# Which change makes a filled laminate lossier?

**Lecturer:** Take a model of a PTFE laminate filled with titania particles. Its parameters are assumed, so the results are the model's. The resin has relative permittivity $\varepsilon_m$ = 2 and loss tangent $t_m$ = 0.0002. The filler has $\varepsilon_f$ = 100 and $t_f$ = 0.004, and it occupies a volume fraction $f$ = 0.4. We change one thing at a time and ask for the sign and size of the change in the laminate's loss tangent, $t_{\rm eff}=\tan\delta_{\rm eff}$.

**Student:** Why can't I average the two loss tangents by volume? That would give 0.00172.

**Lecturer:** A phase dissipates in proportion to its loss tangent and to the electric energy it holds. The weights therefore have to come from the field.

## The weights

**Lecturer:** Let the phases be linear and isotropic. With time factor $e^{j\omega\tau}$, phase $i$ has complex relative permittivity $\varepsilon_i(1-jt_i)$, where $\varepsilon_i>0$ and $t_i=\tan\delta_i\ll1$. The field is quasi-static: $\mathbf E=-\nabla\phi$ and $\nabla\cdot(\varepsilon\nabla\phi)=0$. The sample lies between two plates, no flux leaves through its sides, and $E_0$ is the voltage amplitude divided by the gap.

Define $\varepsilon_{\rm eff}$ as the permittivity of the uniform filling that has the same capacitance, and set the losses to zero for now. Gauss's theorem gives

$$\varepsilon_{\rm eff}E_0^2=\langle\varepsilon\,\nabla\phi\cdot\nabla\phi\rangle , \tag{1}$$

where the brackets denote the volume average. Now change each $\varepsilon_i$ by $d\varepsilon_i$ at fixed voltage.

**Student:** That rearranges the field everywhere. Don't you have to solve the problem again?

**Lecturer:** Not at first order. The rearrangement $d\phi$ adds $2\langle\varepsilon\nabla\phi\cdot\nabla d\phi\rangle$ to the right side of (1). Integrate this by parts. The volume term vanishes by the field equation, and the surface term vanishes because $d\phi=0$ on the plates and no flux crosses the sides. What remains is

$$E_0^2\,d\varepsilon_{\rm eff}=\sum_i f_i\langle E^2\rangle_i\,d\varepsilon_i ,$$

with $f_i$ the volume fraction of phase $i$ and $\langle E^2\rangle_i$ its mean square field. Hence

$$p_i\equiv\frac{\partial\ln\varepsilon_{\rm eff}}{\partial\ln\varepsilon_i}=\frac{f_i\varepsilon_i\langle E^2\rangle_i}{\varepsilon_{\rm eff}E_0^2}. \tag{2}$$

The right side is the fraction of the electric energy stored in phase $i$, called its participation. Multiplying all permittivities by one factor leaves $\phi$ unchanged and multiplies $\varepsilon_{\rm eff}$ by that factor. Euler's theorem on homogeneous functions then gives the sum rule $\sum_i p_i=1$.

**Student:** But you switched the losses off. How can a lossless field tell you the loss?

**Lecturer:** Neither (1) nor its variation involves a complex conjugate, so the variation may be imaginary. Insert $d\varepsilon_i=-j\varepsilon_it_i$. Then $d\varepsilon_{\rm eff}=-j\varepsilon_{\rm eff}\sum_i p_it_i$, and to first order in the loss tangents

$$t_{\rm eff}=\sum_i p_it_i . \tag{3}$$

For our two phases the sum rule turns this into

$$t_{\rm eff}=t_m+p_f\,(t_f-t_m). \tag{4}$$

Since $t_f>t_m$, a change that raises the filler's share of the energy at fixed $t_f$ and $t_m$ raises the loss tangent.

## The starting point

**Student:** You still need a geometry to get $p_f$.

**Lecturer:** Let each particle be a sphere of radius $a$ inside a concentric resin shell of outer radius $b$, with $a^3/b^3=f$. Let such coated spheres, of all sizes, fill the sample. Write

$$x=\frac{\varepsilon_f}{\varepsilon_m},\qquad \beta=\frac{x-1}{x+2}.$$

With $\theta$ measured from the applied field, take the potential $-A(1-\beta)r\cos\theta$ in the core and $-A(r-\beta a^3/r^2)\cos\theta$ in the shell. Both solve Laplace's equation, and the potential and the normal displacement are continuous at $r=a$.

At $r=b$, match to the uniform field $E_0$ in a medium of permittivity $\varepsilon_{\rm eff}$. This requires $A(1-f\beta)=E_0$ and $\varepsilon_mA(1+2f\beta)=\varepsilon_{\rm eff}E_0$. A coated sphere that meets both conditions leaves the outside field undisturbed, so we can replace the whole medium sphere by sphere. We obtain the Maxwell Garnett formula and the uniform field $E_f$ in the filler:

$$\varepsilon_{\rm eff}=M(\varepsilon_f,\varepsilon_m,f)\equiv\varepsilon_m\frac{1+2f\beta}{1-f\beta},\qquad E_f=\frac{3E_0}{(x+2)(1-f\beta)}. \tag{5}$$

Either side of (2) now gives

$$p_f=\frac{9fx}{(x+2)^2(1+2f\beta)(1-f\beta)}. \tag{6}$$

Our contrast is $x$ = 50, which gives $\varepsilon_{\rm eff}$ = 5.63 and $E_f/E_0$ = 0.0926. The filler holds 6.09% of the energy in 40% of the volume. By (4) the starting loss tangent is $t_0$ = 4.31 × 10⁻⁴, and your volume average is too large by a factor of 3.99. Each change below starts from this state, and changes in loss tangent are quoted as percentages of $t_0$.

## First change: a lossier ingredient

**Student:** The filler's loss tangent is 20 times the resin's. Shouldn't doubling it matter that many times more than doubling the resin's?

**Lecturer:** The filler has the larger loss tangent, but the resin has the larger weight. The weights belong to the lossless field and do not move, so doubling $t_i$ adds $p_it_i$. Both changes are increases, in the ratio $p_ft_f/(p_mt_m)$ = 1.30.

Doubling $t_f$ adds 56.5%, and doubling $t_m$ adds 43.5%. Together they add the whole of $t_0$, as (3) requires. For equal absolute increments of loss tangent, the resin has $p_m/p_f$ = 15.4 times the effect of the filler.

## Second change: a filler of higher permittivity

**Student:** Now I double $\varepsilon_f$ at fixed $t_f$. The energy density is proportional to $\varepsilon E^2$, and the filler is the lossy phase. Doesn't the loss go up?

**Lecturer:** It goes down, because the field in the filler does not stay fixed. For large $x$, $\beta$ tends to 1, so by (5) $\varepsilon_{\rm eff}$ levels off while $E_f$ falls as $1/x$. The filler's energy, proportional to $\varepsilon_fE_f^2$, then falls as $1/x$, and we predict that $p_f$ is about halved.

To turn that into a size, write (4) as

$$\frac{\Delta t_{\rm eff}}{t_0}=\lambda\,\frac{\Delta p_f}{p_f},\qquad \lambda=\frac{p_f(t_f-t_m)}{t_0}, \tag{7}$$

with $p_f$ at its starting value. Here $\lambda$ = 0.536, so halving $p_f$ would lower the loss tangent by 26.8%. Equation (6) gives the new participation as 3.18%, and the calculated fall is 25.6%.

**Student:** A loss tangent is a ratio, and I have doubled the filler's imaginary permittivity $\varepsilon_ft_f$. Does the heat itself fall?

**Lecturer:** It does. The square of the filler's field is multiplied by 0.270, so at fixed voltage the filler's dissipation is multiplied by 0.539. The mean power per unit volume of the whole laminate is $\tfrac12\omega\varepsilon_0\varepsilon_{\rm eff}t_{\rm eff}E_0^2$, with $\varepsilon_0$ the vacuum permittivity. At fixed frequency and voltage it drops by 23.3% of its starting value.

**Student:** You argued from large $x$. Does the sign survive at low contrast?

**Lecturer:** It reverses. Multiply out (6):

$$\frac{9f}{p_f}=(1+2f)(1-f)\,x+4+f+4f^2+\frac{2(1-f)(2+f)}{x}.$$

The right side has a single minimum, so $p_f$ has a single maximum, at

$$x_*=\sqrt{\frac{2(2+f)}{1+2f}}. \tag{8}$$

At our filler fraction $x_*$ = 1.63. Below this contrast, raising $\varepsilon_f$ raises the filler's share of the energy and, by (4), the loss tangent. Above it, raising $\varepsilon_f$ lowers both.

The contrast $x$ is varied in the plot, which shows the loss tangent from (4) and (6) at fixed $f$ = 0.4, $t_f$ = 0.004 and $t_m$ = 0.0002. Your volume average is close only around the maximum at $x_*$, where the two permittivities are comparable. Our starting point, $x$ = 50, lies well down the falling side, where the filler loses its share of the energy and $t_{\rm eff}$ sinks toward $t_m$.

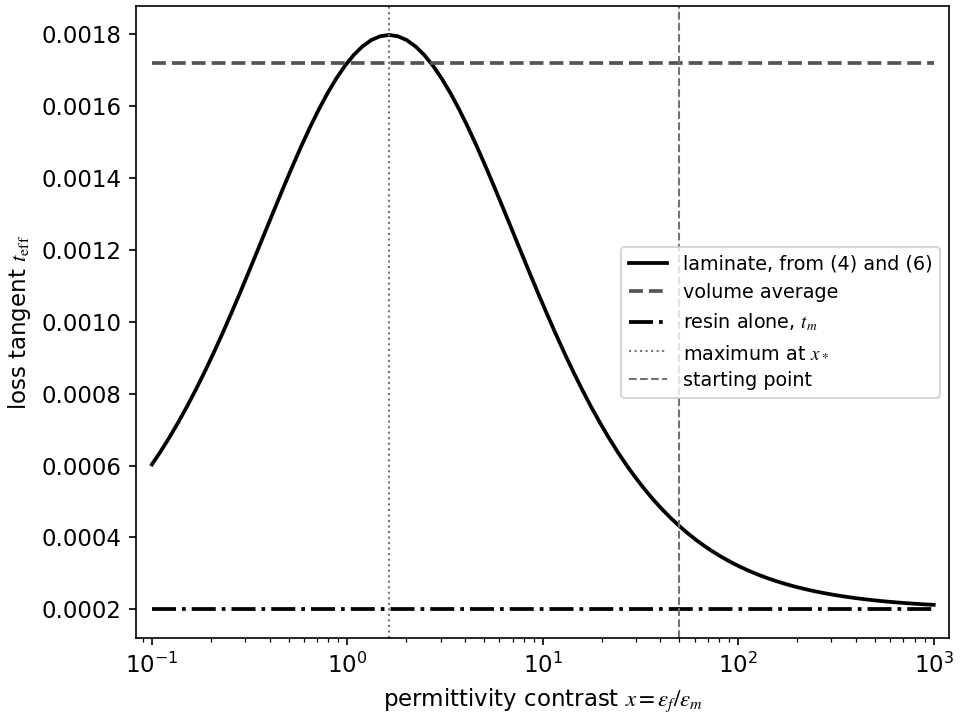

## Third change: a resin of higher permittivity

**Student:** Then I multiply $\varepsilon_m$ by 1.1 instead. Won't the cleaner phase take a larger share of the energy?

**Lecturer:** It takes a smaller share. By homogeneity, the participations depend on the two permittivities through their ratio, so scaling both together leaves $t_{\rm eff}$ unchanged. Raising $\varepsilon_m$ thus acts on the loss tangent like lowering $\varepsilon_f$ by the same factor. We move down toward $x_*$, and $p_f$ rises.

The large-contrast rule $p_f\propto1/x$ and (7) predict an increase of 5.36%. Equation (6) gives a participation of 6.64% and an increase of 4.85%.

## Fourth change: more filler

**Student:** Suppose I raise $f$ to 0.5. The added particles keep the field out of themselves too. Could this sign also reverse somewhere?

**Lecturer:** Not in this geometry. The logarithmic derivative of (6) is

$$s=\frac{\partial\ln p_f}{\partial\ln f}=\frac{1+2f^2\beta^2}{(1+2f\beta)(1-f\beta)}. \tag{9}$$

Positive permittivities put $\beta$ between $-1/2$ and 1, so both factors in the denominator are positive for $0<f<1$. More filler therefore means more energy in the filler at any contrast, and our loss tangent rises.

At the starting point $s$ = 1.18. The linear estimate $\lambda s\,\Delta f/f$ predicts an increase of 15.8%. Equation (6) gives a participation of 8.10% and an increase of 17.7%.

The second, third and fourth changes all act through $\lambda$. For a filler with $t_f<t_m$, $\lambda$ would be negative and all three signs would reverse.

## Fifth change: a lossy skin on the particles

**Lecturer:** Model a damp interface by turning the resin next to each particle into a skin of thickness $\eta a$. Assume $\eta$ = 0.01, a loss tangent $t_s$ = 0.01, and at first a permittivity $\varepsilon_s=\varepsilon_m$. The skin occupies the volume fraction $g=f[(1+\eta)^3-1]$, which is 1.21%.

**Student:** It is thin, and it sits on a particle with a weak field inside. Why should it hold much energy?

**Lecturer:** Because the normal displacement is continuous. Just outside the core the normal field is $(\varepsilon_f/\varepsilon_s)E_f\cos\theta$, which at the poles is 4.63 times $E_0$. The tangential field has magnitude $E_f\sin\theta$. Over a sphere, $\cos^2\theta$ averages to $1/3$ and $\sin^2\theta$ to $2/3$. To first order in $g$, equation (2) gives

$$p_s\simeq\frac{g}{3f}\,p_f\left(\frac{\varepsilon_f}{\varepsilon_s}+\frac{2\varepsilon_s}{\varepsilon_f}\right). \tag{10}$$

With three phases, (3) and the sum rule give

$$t_{\rm eff}=t_m+p_f(t_f-t_m)+p_s(t_s-t_m). \tag{11}$$

For $\varepsilon_s=\varepsilon_m$ the lossless field is unchanged, and so is $p_f$. Equation (10) predicts that the skin holds 3.08% of the energy, and (11) then predicts an increase of 69.9%.

**Student:** Can you calculate it without expanding in the thickness?

**Lecturer:** By the matching that led to (5), a core with its skin acts from outside as a uniform sphere of permittivity $M(\varepsilon_f,\varepsilon_s,f/(f+g))$. Apply the formula a second time:

$$\varepsilon_{\rm eff}=M\!\left(M\!\left(\varepsilon_f,\varepsilon_s,\frac{f}{f+g}\right),\ \varepsilon_m,\ f+g\right). \tag{12}$$

The logarithmic derivatives of (12) are the three participations. The skin's is 3.02%, or 2.49 times its volume fraction, and the loss tangent rises by 68.6%. That exceeds the effect of doubling the loss tangent of all the filler.

**Student:** And if the skin also has twice the resin's permittivity, at the same $t_s$? Is that worse still?

**Lecturer:** It is less harmful. Expression (10) decreases with $\varepsilon_s$ up to $\varepsilon_s=\varepsilon_f/\sqrt2$, which is 70.7. Our skin lies far below that value, where the normal-field term dominates, so doubling $\varepsilon_s$ about halves $p_s$.

Holding $p_f$ at its starting value, (10) and (11) predict a loss tangent 35.0% above $t_0$. Equation (12) gives participations of 1.55% for the skin and 6.22% for the filler, and a loss tangent 36.3% above $t_0$.

## The changes side by side

| Change | Predicted change (%) | Calculated change (%) | $t_{\rm eff}$ | $\varepsilon_{\rm eff}$ |
|---|---|---|---|---|
| None | 0 | 0 | 4.31 × 10⁻⁴ | 5.63 |
| $t_f$ doubled | +56.5 | +56.5 | 6.75 × 10⁻⁴ | 5.63 |
| $t_m$ doubled | +43.5 | +43.5 | 6.19 × 10⁻⁴ | 5.63 |
| $\varepsilon_f$ doubled | −26.8 | −25.6 | 3.21 × 10⁻⁴ | 5.81 |
| $\varepsilon_m$ multiplied by 1.1 | +5.36 | +4.85 | 4.52 × 10⁻⁴ | 6.16 |
| $f$ raised to 0.5 | +15.8 | +17.7 | 5.08 × 10⁻⁴ | 7.35 |
| Skin with $\varepsilon_s=\varepsilon_m$ | +69.9 | +68.6 | 7.28 × 10⁻⁴ | 5.63 |
| Skin with $\varepsilon_s=2\varepsilon_m$ | +35.0 | +36.3 | 5.88 × 10⁻⁴ | 5.72 |

**Student:** Every row rests on first order in the losses. What happens if I put the complex permittivities straight into (5) or (12)?

**Lecturer:** Then the loss tangent is $-\operatorname{Im}\varepsilon_{\rm eff}/\operatorname{Re}\varepsilon_{\rm eff}$, and it agrees with (3) in every row to within one part in a thousand. Equation (3) needs linear, isotropic phases, a quasi-static field and small loss tangents. The participations we inserted need the coated-sphere geometry as well.

**Student:** Could I have read the signs from the change in $\varepsilon_{\rm eff}$?

**Lecturer:** No. Raising $\varepsilon_f$, $\varepsilon_m$ or $f$ raises $\varepsilon_{\rm eff}$ in all three cases, yet the loss tangent falls in the first and rises in the other two. For two phases with fixed loss tangents, the sign is set by whether the lossier phase gains or loses its share of the electric energy.